# Thermal depoling temperature lowered by incomplete screening

## Statement

A ferroelectric film of thickness $d_f$ lies in series with a dielectric dead layer of thickness $d_i$ and relative permittivity $\varepsilon_i$, between short-circuited ideal electrodes. The polarisation $P$ is uniform and normal to the film. The Landau energy density is

$$f(P)=\tfrac12 a_0(T-T_0)P^2+\tfrac14 bP^4,\qquad a_0>0,\; b>0,$$

and the film has the background permittivity $\varepsilon_b$, so that its displacement is $D=\varepsilon_0\varepsilon_bE_f+P$. The uniform polarisation then vanishes on heating at

$$T^*=T_0-\frac{1}{a_0\varepsilon_0\,g},\qquad g=\varepsilon_b+\varepsilon_i\frac{d_f}{d_i}.$$

The factor ½ in $f$ fixes the convention for $a_0$. The depoling temperature lies below $T_0$ because $g>0$.

## Problem

Two model capacitors of the Pb(Zr,Ti)O₃ kind have the same second-order Landau coefficients and the same dead layer of 1 nm. Their ferroelectric thicknesses are $d_1$ = 50 nm and $d_2$ = 200 nm. The background permittivity is assumed to be $\varepsilon_b$ = 10.

The capacitance $C$ per electrode area $A$, for a small signal at zero bias, is reported as the vacuum-equivalent thickness $\tau=\varepsilon_0A/C$. The readings below were made for this exercise and rounded as data are.

| Reading | Value | Standard error |
|---|---|---|
| $\tau_1$, film 1 at $T_m$ = 750 K | 0.0424 nm | 0.0004 nm |
| $\tau_2$, film 2 at $T_m$ = 750 K | 0.0948 nm | 0.0004 nm |
| $T_1^*$, depoling of film 1 under short circuit | 580 K | 2 K |

Both films are unpolarised at $T_m$. The three errors are independent; $T_m$, the thicknesses and $\varepsilon_b$ are taken as free of error. Find $\varepsilon_i$, $T_0$ and $a_0$ with their standard errors.

## Solution

Form the slope and the intercept of $\tau$ against ferroelectric thickness:

$$m=\frac{\tau_2-\tau_1}{d_2-d_1},\qquad q=\frac{d_2\tau_1-d_1\tau_2}{d_2-d_1}.$$

With

$$\chi=\frac1m-\varepsilon_b,\qquad g_1=\varepsilon_b+\frac{d_1}{q},\qquad w=\frac{\chi}{\chi+g_1},\qquad \Delta=T_m-T_1^*,$$

the parameters are

$$\varepsilon_i=\frac{d_i}{q},\qquad T_0=T_1^*+w\Delta,\qquad a_0=\frac{1}{\varepsilon_0\Delta}\left(\frac1\chi+\frac1{g_1}\right).$$

The data give $q$ = 0.0249 nm, $\chi$ = 2850, $g_1$ = 2020 and $w$ = 0.586. Hence:

| Inferred quantity | Value | Standard error |
|---|---|---|
| $\varepsilon_i$ | 40.1 | 0.88 |
| $T_0$ | 679.6 K | 1.5 K |
| $a_0$ | 5.63 × 10⁵ J m C⁻² K⁻¹ | 8400 J m C⁻² K⁻¹ |
| $T_0-T_1^*$ | 99.6 K | 1.8 K |

These values belong to the model; all except $\varepsilon_i$ and its error also rest on the assumed $\varepsilon_b$. The thickness $d_i$ enters $\varepsilon_i$ but neither $T_0$ nor $a_0$, since $m$, $q$, $\chi$ and $g_1$ do not contain it.

The depoling temperature climbs steeply with thickness in thin films, then flattens as it approaches $T_0$ from below. The curve is $T^*$ against $d_f$ for the inferred $\varepsilon_i$, $T_0$ and $a_0$, with $d_i$ = 1 nm and $\varepsilon_b$ = 10 held fixed. It passes through the reading for film 1 by construction, since that reading was used in the inversion.

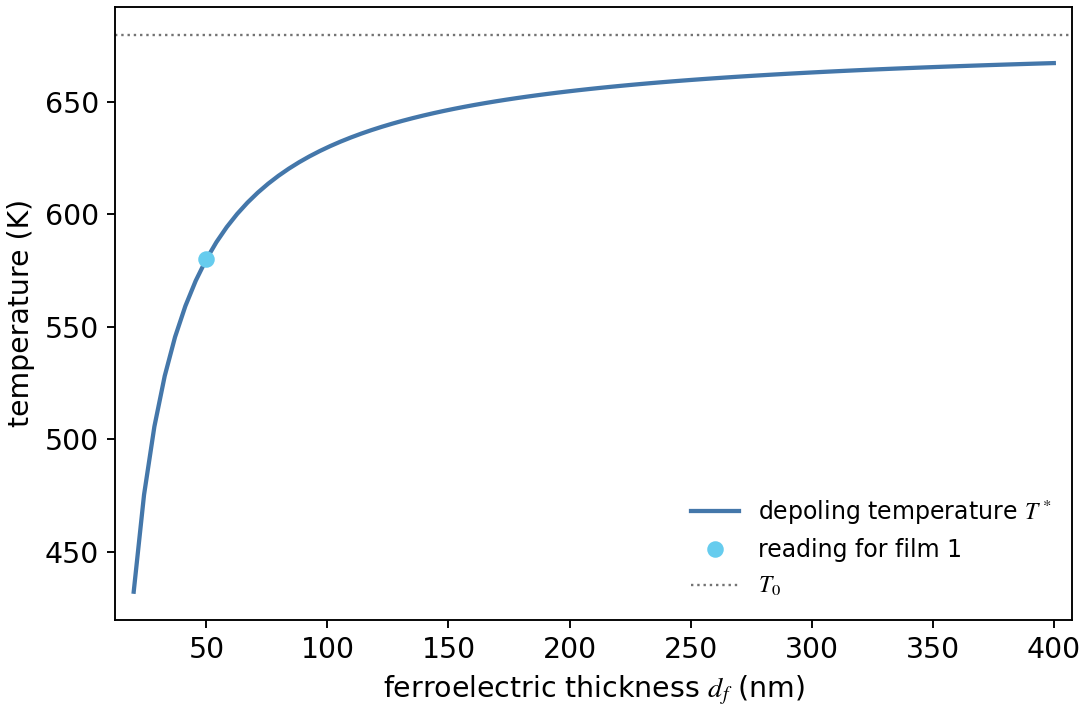

## Proof of the depoling temperature

Count fields and polarisation positive along one common normal. With no free charge at the inner interface, continuity of $D$ and zero total voltage require

$$\varepsilon_0\varepsilon_bE_f+P=\varepsilon_0\varepsilon_iE_i,\qquad E_fd_f+E_id_i=0.$$

The second equation gives $E_i=-E_fd_f/d_i$. Inserted in the first, it yields the depolarising field

$$E_f=-\frac{P}{\varepsilon_0g}.$$

The field energy of both layers, divided by the ferroelectric volume, is

$$\frac{\varepsilon_0}{2}\left(\varepsilon_bE_f^2+\varepsilon_iE_i^2\frac{d_i}{d_f}\right)=\frac{\varepsilon_0g}{2}E_f^2=\frac{P^2}{2\varepsilon_0g}.$$

A short circuit supplies no electrical work, so the energy to be minimised is

$$G(P)=\frac12\left[a_0(T-T_0)+\frac1{\varepsilon_0g}\right]P^2+\frac b4P^4
=\frac{a_0}{2}(T-T^*)P^2+\frac b4P^4.$$

For $T>T^*$ the minimum is at $P=0$. For $T<T^*$ the state $P=0$ is unstable and the minima obey $P^2=a_0(T^*-T)/b$. This polarisation falls continuously to zero at $T^*$, which proves the statement.

## Proof of the inversion

In the unpolarised state at $T_m$, the linear response is $E_f=a_0(T_m-T_0)P$. The film therefore has the permittivity

$$\varepsilon_f=\varepsilon_b+\chi,\qquad \chi=\frac{1}{\varepsilon_0a_0(T_m-T_0)}.$$

The same $D$ crosses both layers, so their voltages add to

$$V=\frac{D}{\varepsilon_0}\left(\frac{d_i}{\varepsilon_i}+\frac{d_f}{\varepsilon_f}\right),\qquad
\tau=\frac{d_i}{\varepsilon_i}+\frac{d_f}{\varepsilon_f}.$$

Two thicknesses thus give $m=1/\varepsilon_f$ and $q=d_i/\varepsilon_i$. The definitions of $\chi$ and $g_1$ in terms of the data follow.

The response at $T_m$ and the depoling of film 1 supply two relations:

$$\varepsilon_0a_0(T_m-T_0)=\frac1\chi,\qquad
\varepsilon_0a_0(T_0-T_1^*)=\frac1{g_1}.$$

Their sum eliminates $T_0$ and gives $a_0$. Dividing the second by the sum gives

$$\frac{T_0-T_1^*}{\Delta}=\frac{1/g_1}{1/\chi+1/g_1}=w,$$

which is the stated result for $T_0$.

## Propagation of errors

To first order, the reading errors change the slope and intercept by

$$\delta m=\frac{\delta\tau_2-\delta\tau_1}{d_2-d_1},\qquad
\delta q=\frac{d_2\delta\tau_1-d_1\delta\tau_2}{d_2-d_1},$$

and hence $\delta\chi=-\delta m/m^2$ and $\delta g_1=-d_1\delta q/q^2$. The intercept alone determines $\varepsilon_i$, so

$$\frac{\sigma_{\varepsilon_i}}{\varepsilon_i}=\frac{\sigma_\tau\sqrt{d_1^2+d_2^2}}{q(d_2-d_1)}.$$

For $T_0$, differentiation of $w$ gives

$$\delta T_0=(1-w)\,\delta T_1^*+\Delta w(1-w)\left(\frac{\delta\chi}{\chi}-\frac{\delta g_1}{g_1}\right).$$

Set $u=1/(m^2\chi)$ and $v=d_1/(q^2g_1)$. The last bracket equals $K_1\delta\tau_1+K_2\delta\tau_2$, where

$$K_1=\frac{u+vd_2}{d_2-d_1},\qquad K_2=-\frac{u+vd_1}{d_2-d_1}.$$

Independent errors add in quadrature:

$$\sigma_{T_0}^2=(1-w)^2\sigma_T^2+[\Delta w(1-w)]^2(K_1^2+K_2^2)\sigma_\tau^2.$$

The readings $T_1^*$, $\tau_1$ and $\tau_2$ contribute 0.83 K, 1.2 K and 0.54 K. Since $d_2>d_1$ and $v>0$, the thin film's capacitance reading has more weight than the thick film's.

The lowering is $T_0-T_1^*=w\Delta$. Its error has the same capacitance terms, but the factor $(1-w)^2$ before $\sigma_T^2$ becomes $w^2$, because $T_1^*$ is also subtracted.

For $a_0$, let $S=1/\chi+1/g_1$. Then

$$\frac{\delta a_0}{a_0}=\frac{\delta T_1^*}{\Delta}+L_1\delta\tau_1+L_2\delta\tau_2,$$

$$L_1=\frac{vd_2/g_1-u/\chi}{S(d_2-d_1)},\qquad
L_2=\frac{u/\chi-vd_1/g_1}{S(d_2-d_1)},$$

$$\left(\frac{\sigma_{a_0}}{a_0}\right)^2=\frac{\sigma_T^2}{\Delta^2}+(L_1^2+L_2^2)\sigma_\tau^2.$$

The assumed background permittivity brings a separate systematic shift. At fixed data, $d\chi/d\varepsilon_b=-1$ and $dg_1/d\varepsilon_b=1$, so

$$\frac{\partial T_0}{\partial\varepsilon_b}=-\frac{\Delta}{\chi+g_1},\qquad
\frac{\partial\ln a_0}{\partial\varepsilon_b}=\frac1\chi-\frac1{g_1}.$$

The first derivative is −0.035 K per unit of $\varepsilon_b$: a larger assumed background permittivity lowers the inferred $T_0$.